# Variance-constrained semigrand Monte Carlo: free-energy slope and stability

## 1. Premises and conventions

A binary alloy occupies $N$ lattice sites at fixed volume and temperature $T$, and $\beta=1/k_BT$. A configuration $\sigma$ places an A or a B atom on each site and has a finite energy $U(\sigma)$. The number of B atoms is $n$, and the concentration is $c=n/N$. The canonical partition function and free energy at fixed $n$ are

$$Z_n=\sum_{\sigma\ \text{with}\ n\ \text{B atoms}}e^{-\beta U(\sigma)},\qquad F(n)=-k_BT\ln Z_n. \tag{1}$$

**Premise 1: the ensemble.** The concentration is free to fluctuate, and each configuration has the weight

$$W(\sigma)=\exp\!\left[-\beta U(\sigma)-\kappa N\left(c+\frac{\phi}{2}\right)^2\right]. \tag{2}$$

The control parameters $\kappa>0$ and $\phi$ are dimensionless. The quadratic penalty has stiffness $\kappa$ and is centred on $c=-\phi/2$, which may lie outside $[0,1]$. Angle brackets denote averages with this weight.

**Premise 2: large systems.** As $N$ grows, $F(n)/N$ tends uniformly to a continuous function $f(c)$, the canonical free energy per site. On each closed interval inside $(0,1)$,

$$Z_n=A_N\,a(c)\,e^{-N\beta f(c)}\left[1+O(1/N)\right], \tag{3}$$

where $A_N$ does not depend on $c$, and $f$ and $a>0$ are smooth and independent of $N$.

**Premise 3: the dilute ends.** Primes denote derivatives with respect to $c$, so $f'$ is the free-energy change per A atom replaced by B. This slope tends to $-\infty$ as $c\to0$ and to $+\infty$ as $c\to1$. The curvature $f''$ has a least value inside the interval.

A concentration is called *reachable* if some $\phi$ makes the distribution of $c$ shrink to a single peak at that concentration as $N$ grows.

## 2. Sampling and the distribution of concentration

A Monte Carlo trial picks a site uniformly at random and changes its species, so that $n$ changes by $\delta=\pm1$ and the energy by $\Delta U$. The penalty in (2) changes by

$$\kappa N\left[\left(c+\frac{\delta}{N}+\frac{\phi}{2}\right)^2-\left(c+\frac{\phi}{2}\right)^2\right]=\kappa\delta\left(\phi+2c+\frac{\delta}{N}\right),$$

where $c$ is the concentration before the trial. A trial and its reverse are proposed with equal probability, so the Metropolis rule

$$p_{\rm acc}=\min\left\{1,\ \exp\!\left[-\beta\Delta U-\kappa\delta\left(\phi+2c+\frac{\delta}{N}\right)\right]\right\} \tag{4}$$

satisfies detailed balance for (2). Such moves connect any two configurations, so averages along the chain converge to the ensemble averages.

The penalty is the same for all configurations with the same $n$. Summing (2) over them and using (1) gives the probability of $n$:

$$P(n)\propto\exp\!\left[-\beta F(n)-\kappa N\left(c+\frac{\phi}{2}\right)^2\right]. \tag{5}$$

The derivative of the exponent with respect to $\phi$ is $-\kappa N(c+\phi/2)$. Differentiating both the numerator and the normalising sum of $\langle c\rangle$ therefore gives, for every $N$,

$$\frac{\partial\langle c\rangle}{\partial\phi}=-\kappa N\left(\langle c^2\rangle-\langle c\rangle^2\right)=-\kappa N\operatorname{var}c. \tag{6}$$

Raising $\phi$ thus lowers the mean concentration.

Inserting (3) into (5) gives, up to a relative error of order $1/N$,

$$P\propto a(c)\,e^{-Ng(c)},\qquad g(c)=\beta f(c)+\kappa\left(c+\frac{\phi}{2}\right)^2. \tag{7}$$

The derivatives of $g$ are

$$g'=\beta f'+\kappa(\phi+2c),\qquad g''=\beta f''+2\kappa,\qquad g'''=\beta f'''. \tag{8}$$

Thus $\phi$ tilts $g$ without changing its curvature, while $\kappa$ enters the slope through $\kappa(\phi+2c)$ and adds the constant $2\kappa$ to the curvature.

## 3. Slope and variance

Suppose that $g$ has a single global minimum, at $c_*$, with $g_2\equiv g''(c_*)>0$. Section 4 gives a condition that guarantees this. By Premise 3, $g$ decreases inward from both ends, so $c_*$ is an interior point and $g'(c_*)=0$:

$$\beta f'(c_*)=-\kappa(\phi+2c_*). \tag{9}$$

A simulation delivers the mean $\langle c\rangle$, which Laplace's method relates to $c_*$. Outside any fixed neighbourhood of $c_*$, $g$ exceeds its minimum by a fixed positive amount. By the uniform convergence in Premise 2, the total probability there is exponentially small in $N$.

Inside the neighbourhood, put $c=c_*+y/\sqrt N$ and $g_3=g'''(c_*)$. Expanding $g$ and $a$ in (7) gives

$$P\propto e^{-g_2y^2/2}\left[1+\frac{1}{\sqrt N}\left(\frac{a'}{a}\,y-\frac{g_3}{6}\,y^3\right)+O(1/N)\right],$$

with $a'/a$ taken at $c_*$. The allowed values of $y$ are spaced by $1/\sqrt N$. By the Poisson summation formula, the sum of a Gaussian times a polynomial over this grid equals the corresponding integral up to terms exponentially small in $N$.

The normalised Gaussian has vanishing odd moments, second moment $1/g_2$ and fourth moment $3/g_2^2$. The odd term in the bracket therefore leaves the normalisation and $\langle y^2\rangle$ unchanged, but it shifts the mean:

$$\langle y\rangle=\frac{1}{\sqrt N}\left(\frac{a'}{a\,g_2}-\frac{g_3}{2g_2^2}\right)+O(1/N),\qquad \langle y^2\rangle=\frac{1}{g_2}+O(1/N).$$

In terms of $c$, the first of these reads

$$\langle c\rangle=c_*+\frac{b}{Ng_2}+O(N^{-3/2}),\qquad b=\frac{a'}{a}-\frac{g_3}{2g_2}. \tag{10}$$

Expanding $g'$ about $c_*$ gives $g'(\langle c\rangle)=b/N+O(N^{-3/2})$. With $g'$ from (8), this is the **slope relation**

$$\boxed{\frac{f'(\langle c\rangle)}{k_BT}=-\kappa\left(\phi+2\langle c\rangle\right)}+\frac{b}{N}+O(N^{-3/2}). \tag{11}$$

The boxed part is the large-$N$ result, and $b/N$ is its leading finite-size correction. Since $\operatorname{var}c=(\langle y^2\rangle-\langle y\rangle^2)/N$, the **variance** is

$$\boxed{\operatorname{var}c=\frac{1}{N\left(f''/k_BT+2\kappa\right)}} \tag{12}$$

with $f''$ taken at $c_*$ and a relative error of order $1/N$.

One run therefore gives the slope of $f$ from the mean concentration and the curvature of $f$ from the variance. A sweep in $\phi$ through reachable concentrations gives free-energy differences at large $N$ by integration of (11):

$$f(c_2)-f(c_1)=-k_BT\int_{c_1}^{c_2}\kappa\left(\phi+2\langle c\rangle\right)d\langle c\rangle.$$

## 4. Stability

By (8), $g''$ is positive throughout $(0,1)$ when

$$\boxed{2\kappa>-\min_c\frac{f''(c)}{k_BT}} \tag{13}$$

or, equivalently, $\kappa>\kappa_c$ with $\kappa_c=-\tfrac12\min_c\beta f''$.

**Above the threshold.** If (13) holds, $g'$ increases strictly, and by Premise 3 it runs from $-\infty$ to $+\infty$. It has one zero for each $\phi$, and that zero is the global minimum assumed in Section 3. To place the minimum at any chosen $c_*$, solve (9) for the control parameter:

$$\phi=-2c_*-\frac{\beta f'(c_*)}{\kappa}. \tag{14}$$

Every concentration in $(0,1)$ is therefore reachable. Differentiating (14) gives $dc_*/d\phi=-\kappa/g_2$, which agrees with (6) when (12) is inserted.

**Below the threshold.** If $\kappa<\kappa_c$, there is an interval on which $g''<0$, and this interval does not depend on $\phi$. A minimum of $g$ cannot lie in it, so its concentrations are unreachable. At $\kappa=\kappa_c$, $g''$ vanishes where $f''$ is least, and the premise $g_2>0$ of (11) and (12) is not met there.

**The unconstrained limit.** The penalty expands to $\kappa Nc^2+\kappa\phi n$ plus a constant. Letting $\kappa\to0$ at fixed $\kappa\phi=-\beta\Delta\mu$ turns (2) into the semigrand weight $\exp[-\beta(U-\Delta\mu\,n)]$, where $\Delta\mu=\mu_B-\mu_A$ is the chemical-potential difference. Then $g''=\beta f''$, so the unconstrained ensemble cannot reach a concentration with $f''<0$.

**Finite systems.** A counterpart of (13) follows from Premise 1 alone, for any $U$ and $N$. From (5),

$$\ln\frac{P(n+1)}{P(n)}=-\beta\left[F(n+1)-F(n)\right]-\kappa\left(\phi+2c+\frac1N\right).$$

Write $\Delta^2F=F(n+1)-2F(n)+F(n-1)$. Between $n-1$ and $n$ this logarithm changes by $-\beta\Delta^2F-2\kappa/N$, so it decreases strictly with $n$ when

$$2\kappa>-N\beta\min_n\Delta^2F. \tag{15}$$

It then changes sign at most once, and $P(n)$ has a single peak. Changing $\phi$ shifts all the logarithms by the same amount, so the peak can be placed at any $n$.

## 5. Statistical error and the choice of stiffness

Let $\bar c$ be the average of $M$ statistically independent samples of $c$, so that its variance is $\operatorname{var}c/M$. By (11), the estimate of $\beta f'$ is $\hat s=-\kappa(\phi+2\bar c)$. With (12), its variance at large $N$ is

$$\operatorname{var}\hat s=\frac{4\kappa^2}{MN\left(\beta f''+2\kappa\right)}.$$

At fixed $\kappa$ this is largest where $f''$ is least. There $\beta f''+2\kappa=2(\kappa-\kappa_c)$, so

$$\max_c\operatorname{var}\hat s=\frac{2\kappa^2}{MN(\kappa-\kappa_c)}. \tag{16}$$

For $\kappa_c>0$ this expression grows without bound at both extremes. Near the threshold the peak broadens, and at large $\kappa$ the factor $2\kappa$ amplifies the noise in $\bar c$ faster than the peak narrows.

The derivative of (16) with respect to $\kappa$ has the sign of $\kappa(\kappa-2\kappa_c)$. For $\kappa_c>0$ and a given number of independent samples, the worst-case variance is therefore least at $\kappa=2\kappa_c$, where it equals $8\kappa_c/(MN)$.

## 6. The regular solution

**Premise 4: the energy model.** Every unlike pair of sites, whatever its separation, costs an energy $\Omega/N$, with $\Omega>0$. There are $n(N-n)$ such pairs, so $U=N\Omega c(1-c)$ for every arrangement of the atoms. With $w=\beta\Omega$,

$$Z_n=\binom Nn e^{-Nwc(1-c)}.$$

Stirling's formula brings this to the form (3), with $A_N=(2\pi N)^{-1/2}$, $a=[c(1-c)]^{-1/2}$ and

$$\beta f=wc(1-c)+c\ln c+(1-c)\ln(1-c).$$

Differentiation gives

$$\beta f'=w(1-2c)+\ln\frac{c}{1-c},\qquad \beta f''=\frac{1}{c(1-c)}-2w,\qquad \beta f'''=\frac{2c-1}{c^2(1-c)^2}. \tag{17}$$

The logarithm supplies the end behaviour of Premise 3. The product $c(1-c)$ is largest at $c=1/2$, so $\min\beta f''=4-2w$, and (13) becomes

$$\boxed{\kappa>\kappa_c=\frac{\Omega}{k_BT}-2}. \tag{18}$$

For $w<2$, any positive $\kappa$ suffices. For $w>2$, the curvature $f''$ is negative between the spinodal concentrations $\tfrac12\left(1\pm\sqrt{1-2/w}\right)$.

The finite-size condition leads to the same threshold. The binomial coefficients give

$$\beta\Delta^2F=\ln\left(1+\frac1n\right)+\ln\left(1+\frac{1}{N-n}\right)-\frac{2w}{N}.$$

This is convex in $n$ and symmetric about $N/2$, so for even $N$ it is least at $n=N/2$. Condition (15) becomes $\kappa>w-N\ln(1+2/N)$, which tends to (18) as $N\to\infty$.

The identity $\kappa c^2=\kappa c-\kappa c(1-c)$ shows how the constraint acts. With $u=w-\kappa$,

$$g=uc(1-c)+c\ln c+(1-c)\ln(1-c)+\kappa(1+\phi)c+\frac{\kappa\phi^2}{4}.$$

The constrained system is thus a tilted regular solution whose reduced interaction has dropped from $w$ to $u$, and (18) states that $u<2$. Substituting $a'/a=(2c-1)/[2c(1-c)]$ and (17) into (10) gives the finite-size coefficient

$$b=\frac{u(1-2c_*)}{1-2uc_*(1-c_*)}. \tag{19}$$

At $\phi=-1$ the tilt vanishes, and $g$ is symmetric about $c=1/2$. If $u>2$, the centre is a maximum of $g$, flanked by two equal minima at $c_-<1/2$ and $1-c_-$, where

$$u(1-2c_-)+\ln\frac{c_-}{1-c_-}=0. \tag{20}$$

Symmetry still gives $\langle c\rangle=1/2$, but the standard deviation tends to $1/2-c_-$ instead of shrinking as $N^{-1/2}$. A mean at the target value therefore does not prove that the target has been reached. With $u=w$, the two points given by (20) share a horizontal tangent to $f$, and they are the edges of the miscibility gap.

## 7. Illustration: a model alloy for a metal line

Take a model binary wiring alloy that obeys Premise 4, at $T=$ 700 K, with an assumed interaction energy $\Omega=$ 0.2 eV. All the following values belong to this model.

The thermal energy is 60.3 meV, so $w=$ 3.32. By (20), the miscibility gap extends from $c=$ 0.047 to 0.953. The curvature is negative between the spinodal concentrations 0.185 and 0.815.

The threshold (18) is $\kappa_c=$ 1.316. For a cell of $N=$ 400 sites, the finite-size condition (15) gives 1.321. Choose $\kappa=2\kappa_c=$ 2.631, the optimum of Section 5.

For each target $c_*$ in the table, $\phi$ comes from (14). The mean and standard deviation come from summing (5) over all $n$ from 0 to $N$, so they carry no sampling noise. The slope estimate is $-k_BT\kappa(\phi+2\langle c\rangle)$, the model slope $f'(\langle c\rangle)$ comes from (17), and $b$ comes from (19).

| $c_*$ | $\phi$ | $\langle c\rangle$ | Slope estimate (meV) | Model slope (meV) | $k_BTb/N$ (meV) | Standard deviation, sum | Standard deviation, (12) |
|---|---|---|---|---|---|---|---|
| 0.10 | -0.3730 | 0.10016 | 27.410 | 27.504 | 0.094 | 0.0160 | 0.0160 |
| 0.25 | -0.7125 | 0.25029 | 33.638 | 33.708 | 0.069 | 0.0251 | 0.0251 |
| 0.40 | -0.8979 | 0.40018 | 15.484 | 15.515 | 0.031 | 0.0299 | 0.0299 |
| 0.70 | -1.2180 | 0.69972 | -28.800 | -28.858 | -0.058 | 0.0271 | 0.0271 |

All four targets lie inside the miscibility gap. The last three have $f''<0$ and are unreachable without the constraint. The slope estimates match the model slopes within 1%, and the term $k_BTb/N$ accounts for the remaining difference to within 5% of that difference. The standard deviations match (12) within 1%.

With $M=$ 10000 independent samples per run, (16) gives a worst-case standard error in $f'$ of 0.098 meV.

The threshold shows in the width of the distribution at $\phi=-1$. With $\kappa=2\kappa_c$, there is one peak at $c=1/2$, and the sum gives a standard deviation of 0.0308. With $\kappa=\kappa_c/2$, the mean is still $1/2$, but $g$ has two minima, at 0.114 and 0.886. The standard deviation is then 0.385, compared with the two-peak value $1/2-c_-=$ 0.386.

The concentration $c_*$ is varied in the plot, which shows the $\phi$ from (14) that makes $g$ stationary there, for three stiffnesses at $w=$ 3.32. At $\kappa=2\kappa_c$ the curve falls steadily, so each $\phi$ selects one concentration, and the tabulated means for $N=$ 400 lie on it; at $\kappa=\kappa_c$ it becomes flat at $c_*=1/2$. At $\kappa=\kappa_c/2$ it has a rising part, where $g''<0$ and the concentrations are unreachable, and it crosses $\phi=-1$ three times, at the two minima of $g$ and at the maximum between them.

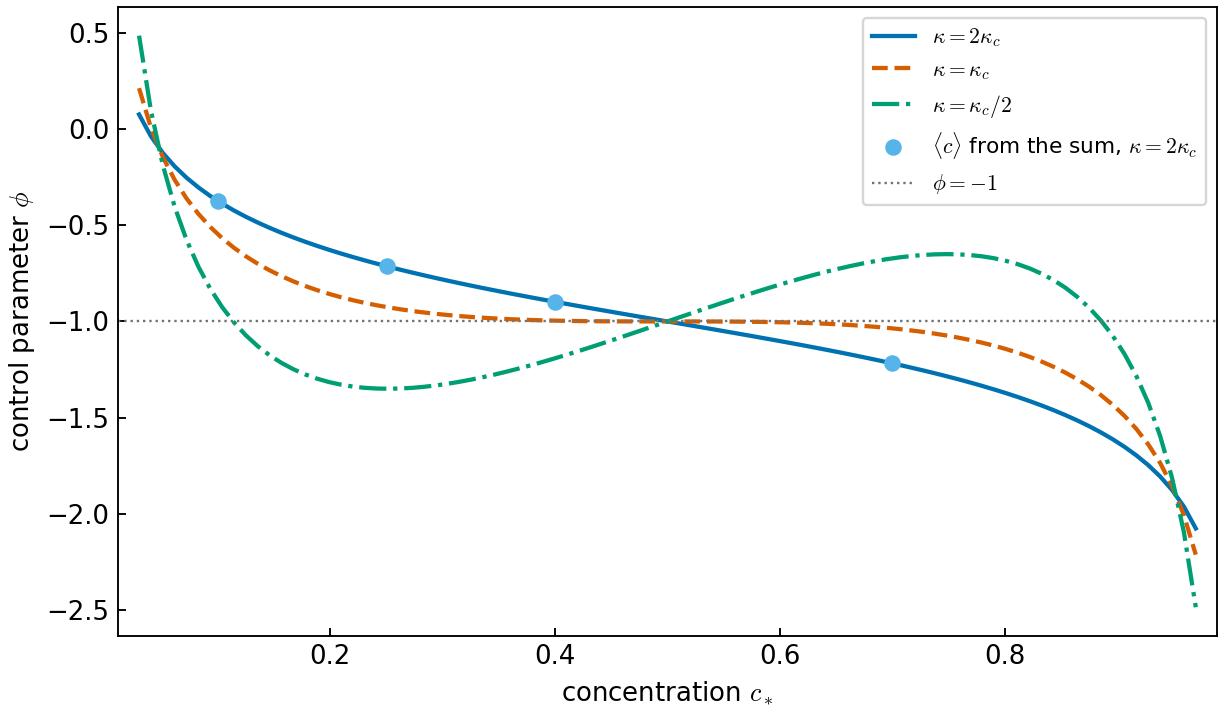

